The Coulomb matrix of d³ and the pair of ²D terms

1. Premises and conventions

Three electrons occupy one d shell outside closed shells. Each orbital is the product of a spherical harmonic of rank 2 and the same real radial function R(r), normalised by ∫R²r² dr = 1. The shell has ten spin-orbitals and hence 10·9·8/3! = 120 antisymmetric three-electron states.

The Hamiltonian is nonrelativistic and contains no spin-dependent term and no external field. It is diagonalised within these 120 states, so mixing with other configurations is excluded. The results hold under these premises.

Kinetic energy, nuclear attraction and the interaction with the spherical closed shells give every spin-orbital of the shell the same energy. We drop this constant and keep the repulsion

V = v₁₂ + v₁₃ + v₂₃,   v₁₂ = e²/(4πε₀r₁₂),

where r₁₂ is the distance between electrons 1 and 2.

Angular momenta are in units of ħ and are coupled with Condon–Shortley phases. A term carries the multiplicity 2S + 1 as a superscript and the letter S, P, D, F, G, H for L = 0, 1, 2, 3, 4, 5. We use the addition theorem of spherical harmonics, the Wigner–Eckart theorem and the standard recoupling formulas for 3j and 6j symbols.

Predict: between which states can V have a matrix element?

V commutes with the total orbital angular momentum and with the total spin. It therefore connects states with the same L, the same S and the same z components, and its elements do not depend on those components. A term that occurs once has a single energy. A term that occurs twice needs a 2 × 2 matrix.

2. The 6j symbols

Every orbital 6j symbol that we need has the form

Ω(p,q;L) = {2 2 p; 2 L q},

where the semicolon inside the braces separates the two rows. Racah's sum formula gives

Ω(p,q;L) = Δ(2,2,p) Δ(2,2,q) Δ(2,L,p) Δ(2,L,q) Σ (−1)ᶻ (z+1)!/D(z),   (1)

D(z) = (z−4−p)! (z−4−q)! (z−2−L−p)! (z−2−L−q)! (6+L−z)! (2+L+p+q−z)! (4+p+q−z)!,

Δ(α,β,γ)² = (α+β−γ)! (α−β+γ)! (β+γ−α)!/(α+β+γ+1)!.

The sum runs over the integers z for which no factorial has a negative argument. Δ is the positive root, and it is zero if its arguments violate the triangle rule.

For example, p = q = 4 and L = 5 leave the single value z = 11, so

Ω(4,4;5) = −(4!·4!/9!)(3!·7!/12!)·12!/(3!·3!·4!) = −1/18.

For L = 2, formula (1) gives the following values.

Table 1. Ω(p,q;2)

         q = 0    q = 1    q = 2    q = 3    q = 4
p = 0    1/5      −1/5     1/5      −1/5     1/5
p = 1    −1/5     1/6      −1/10    0        2/15
p = 2    1/5      −1/10    −3/70    4/35     2/35
p = 3    −1/5     0        4/35     1/14     1/70
p = 4    1/5      2/15     2/35     1/70     1/630

3. The energies of one pair

Two d electrons couple to an orbital angular momentum p = 0, 1, 2, 3 or 4 and to a spin σ = 0 or 1.

Predict: which combinations of p and σ are antisymmetric?

Exchange multiplies the orbital function by (−1)ᵖ. The spin singlet is antisymmetric and the triplet is symmetric. Even p thus goes with σ = 0 and odd p with σ = 1. The pair terms are ¹S, ³P, ¹D, ³F and ¹G, and p suffices to label them.

Let r₋ and r₊ be the smaller and the larger of the radii r₁ and r₂. Let T⁽ᵏ⁾ be the tensor whose components are the spherical harmonics of rank k multiplied by √(4π/(2k+1)). The addition theorem gives

1/r₁₂ = Σₖ (r₋ᵏ/r₊ᵏ⁺¹) T⁽ᵏ⁾(1)·T⁽ᵏ⁾(2).

The radial integration produces the Slater integrals

F⁽ᵏ⁾ = (e²/4πε₀) ∬ R(r₁)² R(r₂)² (r₋ᵏ/r₊ᵏ⁺¹) r₁² r₂² dr₁ dr₂.

For the angular part, the formula for a scalar product of tensors acting on different electrons gives the pair energy

Eₚ = (−1)ᵖ Σₖ F⁽ᵏ⁾ ⟨2‖T⁽ᵏ⁾‖2⟩² Ω(p,k;2).   (2)

The reduced element is 5 times the 3j symbol (2 k 2; 0 0 0). Parity and the triangle rule restrict k to 0, 2 and 4, for which its square is 5, 10/7 and 10/7. With Table 1, equation (2) becomes

E₀ = F⁽⁰⁾ + (2/7)F⁽²⁾ + (2/7)F⁽⁴⁾
E₁ = F⁽⁰⁾ + (1/7)F⁽²⁾ − (4/21)F⁽⁴⁾
E₂ = F⁽⁰⁾ − (3/49)F⁽²⁾ + (4/49)F⁽⁴⁾
E₃ = F⁽⁰⁾ − (8/49)F⁽²⁾ − (1/49)F⁽⁴⁾
E₄ = F⁽⁰⁾ + (4/49)F⁽²⁾ + (1/441)F⁽⁴⁾.

Define the Racah parameters by

A = F⁽⁰⁾ − F⁽⁴⁾/9,   B = (9F⁽²⁾ − 5F⁽⁴⁾)/441,   C = 5F⁽⁴⁾/63.

The integrand of F⁽ᵏ⁾ is nonnegative and decreases with k, because r₋/r₊ is below 1 for unequal radii. Hence F⁽²⁾ > F⁽⁴⁾ > 0, and B and C are both positive. Substituting the inverse relations F⁽⁰⁾ = A + 7C/5, F⁽²⁾ = 49B + 7C and F⁽⁴⁾ = 63C/5 gives

¹S:  E₀ = A + 14B + 7C
³P:  E₁ = A + 7B
¹D:  E₂ = A − 3B + 2C
³F:  E₃ = A − 8B
¹G:  E₄ = A + 4B + 2C.   (3)

4. Adding the third electron

Fix L, S and their z components. Let |p⟩ be the state in which electrons 1 and 2 form the pair term p, called the parent, and electron 3 is then coupled to it to give L and S. The triangle rule requires |p − 2| ≤ L ≤ p + 2. A doublet can come from a singlet or a triplet parent, whereas a quartet needs a triplet parent, that is, odd p.

The allowed |p⟩ are an orthonormal basis for the states with these quantum numbers that are antisymmetric in electrons 1 and 2. A state antisymmetric in all three electrons lies in this space, so it can be written

|c⟩ = Σₚ cₚ|p⟩.

The numbers cₚ, which we shall find to be real, are the coefficients of fractional parentage.

Predict: how can you obtain a matrix element of V without evaluating v₁₃ or v₂₃?

Relabelling the electrons turns either operator into v₁₂. It multiplies both antisymmetric states by the same sign, so the three pairs contribute equally. The operator v₁₂ is a scalar in the space of the pair and does not act on electron 3. It is therefore diagonal in |p⟩, with eigenvalue Eₚ, and

⟨c|V|c′⟩ = 3 Σₚ cₚ c′ₚ Eₚ.   (4)

5. The antisymmetriser as a matrix

To find the cₚ we project onto the antisymmetric states. Let P₁₂, P₁₃ and P₂₃ exchange both the positions and the spins of the electrons named. The projector is the average of the six permutations, each with its sign, and it factorises as

(1/3)(1 − P₁₃ − P₂₃) · (1/2)(1 − P₁₂).

Predict: what does this reduce to between two states of the parent basis?

The second factor equals 1 on each |p⟩. Also P₁₃ = P₁₂P₂₃P₁₂, and each outer P₁₂ gives a factor −1, so P₁₃ and P₂₃ have equal matrix elements. The projector has the matrix

M(p,q) = (1/3)[δ(p,q) − 2⟨p|P₂₃|q⟩],   (5)

where δ(p,q) is the Kronecker delta.

P₂₃ turns a state in which 1 and 2 are coupled first into one in which 1 and 3 are coupled first. For three equal angular momenta j with total J and intermediate values J′ and J″, the recoupling formula gives the overlap

(−1)^(2j+J′+J″) √[(2J′+1)(2J″+1)] {j j J′; j J J″}.

We apply it separately to the orbital part, with j = 2, and to the spin part, with j = 1/2. Call the spin factor χ. For S = 1/2 it is 1/2 between two singlet parents, −1/2 between two triplet parents, and √3/2 between a singlet and a triplet. For S = 3/2 the spin function is symmetric and χ = 1. Equation (5) becomes

3·M(p,q) = δ(p,q) − 2χ (−1)^(p+q) √[(2p+1)(2q+1)] Ω(p,q;L).   (6)

M is a real symmetric projector. Its eigenvectors with eigenvalue 1 can be chosen real, and they are the vectors of parentage coefficients.

6. Which terms exist?

Predict: what does the trace of M count?

The trace of a projector is the dimension of its range, here the number N of terms with the given L and S. Moreover, M(p,p) is the sum of cₚ² over an orthonormal set of these terms. Define the weights wₚ = 3·M(p,p). Summing the diagonal elements (4) over that set gives the trace of V, so

N = (1/3) Σₚ wₚ,   sum of the N energies = Σₚ wₚEₚ.   (7)

With xₚ = (2p+1)Ω(p,p;L), the diagonal of (6) reads

doublets:  wₚ = 1 − (−1)ᵖxₚ,
quartets:  wₚ = 1 − 2xₚ, with p odd.

Formula (1) supplies the xₚ. The example of section 2, for instance, gives x₄ = 9·(−1/18) = −1/2 for L = 5. A dot in the tables marks a parent excluded by the triangle rule.

Table 2. The values xₚ

         p = 0    p = 1    p = 2    p = 3    p = 4
L = 0    ·        ·        1        ·        ·
L = 1    ·        −3/10    −1/2     −1/5     ·
L = 2    1/5      1/2      −3/14    1/2      1/70
L = 3    ·        1/5      4/7      −7/10    −1/14
L = 4    ·        ·        2/7      1/2      3/14
L = 5    ·        ·        ·        1/2      −1/2
L = 6    ·        ·        ·        ·        1

Predict: use Table 2 to decide which quartets and which doublets are absent.

For L = 2, 4 and 5 every odd parent has xₚ = 1/2, so the quartet weights vanish. L = 0 and L = 6 have no odd parent and hence no quartet. Their single even parent has xₚ = 1, so their doublet weights vanish too. The remaining cases are these.

Table 3. The weights wₚ and the number of terms

      p = 0    p = 1    p = 2    p = 3    p = 4    N
⁴P    ·        8/5      ·        7/5      ·        1
⁴F    ·        3/5      ·        12/5     ·        1
²P    ·        7/10     3/2      4/5      ·        1
²D    4/5      3/2      17/14    3/2      69/70    2
²F    ·        6/5      3/7      3/10     15/14    1
²G    ·        ·        5/7      3/2      11/14    1
²H    ·        ·        ·        3/2      3/2      1

The quartets contain 4(3 + 7) = 40 states and the doublets 2(3 + 5 + 5 + 7 + 9 + 11) = 80. Together they account for all 120.

7. The terms that occur once

For N = 1, equation (7) gives the energy itself. Each such row of Table 3 adds to 3, so A enters as 3·A. Inserting (3):

E(⁴F) = 3·A + (21/5 − 96/5)B = 3·A − 15B
E(⁴P) = 3·A + (56/5 − 56/5)B = 3·A
E(²H) = 3·A + (−12 + 6)B + 3C = 3·A − 6B + 3C
E(²G) = 3·A + (−15/7 − 12 + 22/7)B + (10/7 + 11/7)C = 3·A − 11B + 3C
E(²F) = 3·A + (42/5 − 9/7 − 12/5 + 30/7)B + (6/7 + 15/7)C = 3·A + 9B + 3C
E(²P) = 3·A + (49/10 − 9/2 − 32/5)B + 3C = 3·A − 6B + 3C.   (8)

Predict: would ²P and ²H coincide for five arbitrary pair energies?

They would not. Subtracting their rows in Table 3 gives

E(²P) − E(²H) = [7(E₁ − E₃) − 15(E₄ − E₂)]/10.

The difference vanishes because the Coulomb energies (3) satisfy E₁ − E₃ = 15B and E₄ − E₂ = 7B. The coincidence therefore holds for any radial function R.

For ²D, equation (7) gives the sum of the two energies:

6·A + (56/5 + 21/2 − 51/14 − 12 + 138/35)B + (28/5 + 17/7 + 69/35)C = 6·A + 10B + 10C.   (9)

8. Two orthogonal ²D states

The sum (9) leaves the separation of the two energies open, so we construct the states. Each column of M is the projection of a parent state and is therefore either zero or an antisymmetric state.

Predict: which parent appears in the ²D row of Table 3 and in no other?

It is ¹S. A pair with no orbital or spin angular momentum leaves the three electrons with the quantum numbers of the third, L = 2 and S = 1/2.

Take this column, q = 0. Table 1 gives Ω(p,0;2) = (−1)ᵖ/5, so (6) becomes

3·M(p,0) = δ(p,0) − (2/5)χ√(2p+1),

with χ = 1/2 for even p and √3/2 for odd p. In the order p = 0, 1, 2, 3, 4 the column of M is (4, −3, −√5, −√21, −3)/15. The squares in the bracket add to 60, so the normalised state is

a = (4, −3, −√5, −√21, −3)/√60.   (10)

A three-electron state obtained by antisymmetrising a ¹S pair and one further electron is said to have seniority 1. A state with no ¹S parent is said to have seniority 3. Thus a has seniority 1.

Predict: what is the ¹S coefficient of the ²D state b that is orthogonal to a?

Since Mb = b and M is symmetric, b₀ is the scalar product of b with column 0 of M. That column is proportional to a. Hence b₀ = 0, and b has seniority 3.

To find b, take the column q = 1. Now χ = √3/2 for even p and −1/2 for odd p, and (6) with Table 1 gives (−2, 5, −√5, 0, 4)/10. Because Ma = a, the component of this column along a is a₁ = −3/√60. Removing that component leaves

(−2, 5, −√5, 0, 4)/10 + (4, −3, −√5, −√21, −3)/20 = (0, 7, −3√5, −√21, 5)/20.

The squares in the last bracket add to 140. The overall sign of a state is a convention, and we choose

b = (0, −7, 3√5, √21, −5)/√140.   (11)

9. The ²D matrix

Insert (10) and (11) into (4), and then use (3). The first diagonal element is

⟨a|V|a⟩ = (3/60)(16E₀ + 9E₁ + 5E₂ + 21E₃ + 9E₄)
= 3·A + (16·14 + 9·7 − 5·3 − 21·8 + 9·4)B/20 + (16·7 + 5·2 + 9·2)C/20
= 3·A + 7B + 7C.

The second is

⟨b|V|b⟩ = (3/140)(49E₁ + 45E₂ + 21E₃ + 25E₄)
= 3·A + 3(49·7 − 45·3 − 21·8 + 25·4)B/140 + 3(45·2 + 25·2)C/140
= 3·A + 3B + 3C.

Their sum agrees with (9).

Predict: which of A, B and C survive in the off-diagonal element?

The products aₚbₚ are (0, 21, −15, −21, 15)/(20√21). They pair ³P with ³F and ¹G with ¹D, and A and C cancel in both differences:

⟨a|V|b⟩ = [3/(20√21)] [21(E₁ − E₃) + 15(E₄ − E₂)]
= [3/(20√21)] (21·15 + 15·7)B
= 3√21 B.

In the basis a, b the matrix of V − 3·A is therefore

[ 7B + 7C     3√21 B  ]
[ 3√21 B      3B + 3C ].   (12)

Reversing the sign of b would reverse the off-diagonal element and leave the eigenvalues unchanged.

The coefficients of C can be checked by a second route. In (3), C has the coefficient 2 for every singlet pair and 0 for every triplet pair, with an extra 5 for ¹S. The first part is the operator 1/2 − 2s₁·s₂, where s₁ and s₂ are the electron spins. Its sum over the three pairs is

3/2 − [S(S+1) − 9/4] = 15/4 − S(S+1),

which is 0 for quartets and 3 for doublets and has no element between orthogonal states. By (4), the extra part contributes 15c₀c′₀. This is 15·16/60 = 4 for a with itself and zero in every other case. We recover 7C for a, 3C for the other doublets, and no C in the quartets or between a and b.

10. The two ²D energies

Write u = 2(B + C) for half the difference of the diagonal elements of (12), and t = 3√21 B for the off-diagonal element. The mean of the diagonal elements is 5B + 5C, so the secular equation for the energy E is

(E − 3·A − 5B − 5C)² = u² + t².

Predict: expand the right side before reading on.

It is 4B² + 8BC + 4C² + 189B². Call its positive root Λ. The two energies are

E±(²D) = 3·A + 5B + 5C ± Λ,   Λ = √(193B² + 8BC + 4C²).   (13)

Equations (8) and (13) give all eight term energies of d³.

Define the angle θ by cos 2θ = u/Λ and sin 2θ = t/Λ. After its mean is subtracted, the matrix (12) has the rows Λ(cos 2θ, sin 2θ) and Λ(sin 2θ, −cos 2θ). The angle-difference formulas then show that its eigenvectors are

upper state:  cos θ |a⟩ + sin θ |b⟩,
lower state:  −sin θ |a⟩ + cos θ |b⟩.

The weight of seniority 1 in the lower state is

sin²θ = (1 − u/Λ)/2.   (14)

Since B and C are positive, 0 < u < Λ, and this weight lies between 0 and 1/2. Neither eigenstate has a definite seniority, and the lower one has the greater share of seniority 3. The mixing depends on the radial function through the ratio C/B.

Predict: can the mixing push the lower ²D term below ⁴F?

It cannot. Because 3√21 < 14, we have Λ < u + t < 16B + 2C. Therefore

E₋(²D) − E(⁴F) = 20B + 5C − Λ > 4B + 3C > 0.

By (8) the other terms also lie above ⁴F, so ⁴F is the lowest term of the configuration.

11. Illustration: a model of Ti⁺ 3d³

Take Ti⁺ in the configuration 3d³, and express energies as wavenumbers by dividing them by hc. Assume the round parameters B = 700 cm⁻¹ and C = 2500 cm⁻¹. The numbers that follow belong to this model. We measure energies from ⁴F, so that A cancels.

The diagonal ²D energies are then 22B + 7C = 32900 cm⁻¹ for seniority 1 and 18B + 3C = 20100 cm⁻¹ for seniority 3. Half their difference is u = 6400 cm⁻¹, and the off-diagonal element is t = 9623 cm⁻¹.

Predict: how far does the off-diagonal element move each ²D energy?

Equation (13) gives Λ = 11557 cm⁻¹. Each energy moves away from the mean by Λ − u = 5157 cm⁻¹. In ascending order, the terms above ⁴F are:

Term        Energy above ⁴F    Value in cm⁻¹
²G          4B + 3C            10300
⁴P          15B                10500
²H, ²P      9B + 3C            13800
lower ²D    20B + 5C − Λ       14943
²F          24B + 3C           24300
upper ²D    20B + 5C + Λ       38057

The two ²D terms of the model are 2Λ = 23114 cm⁻¹ apart, and their mixing angle is θ = 28.2°. By (14), the lower one is 22.3% seniority 1 and 77.7% seniority 3, and the upper one has these weights interchanged.

The energy of each term above ⁴F, in units of B, depends only on C/B and is plotted against this ratio from (8) and (13), with the model value C/B = 3.57 marked. The doublets that occur once form parallel lines of slope 3 and ⁴P stays level, while the two ²D energies curve because the mixing changes with C/B. The order of the excited terms depends on the ratio: the lower ²D term rises above ²H and ²P at C/B = 2, and ²G rises above ⁴P at C/B = 11/3, just beyond the model value.

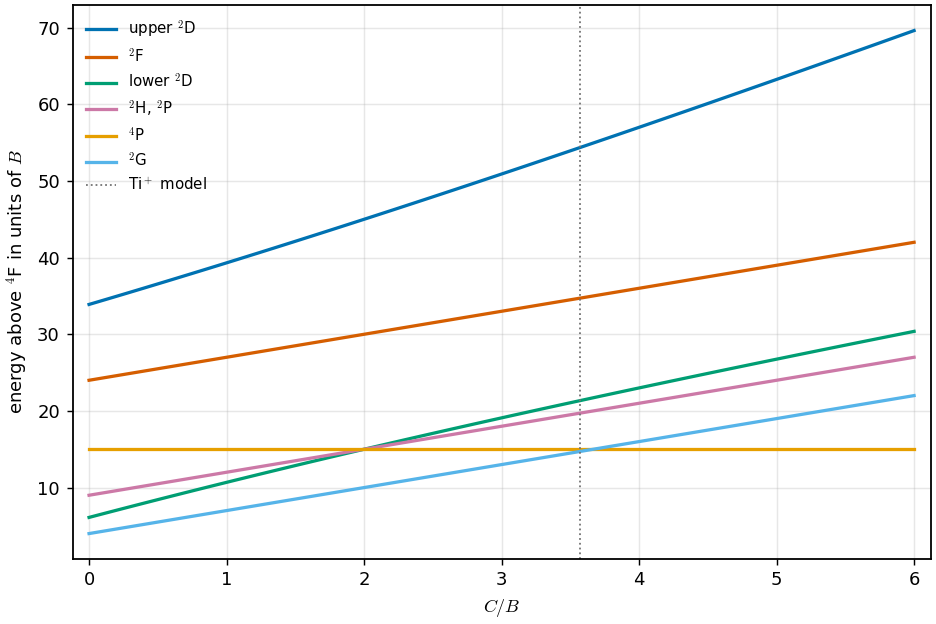

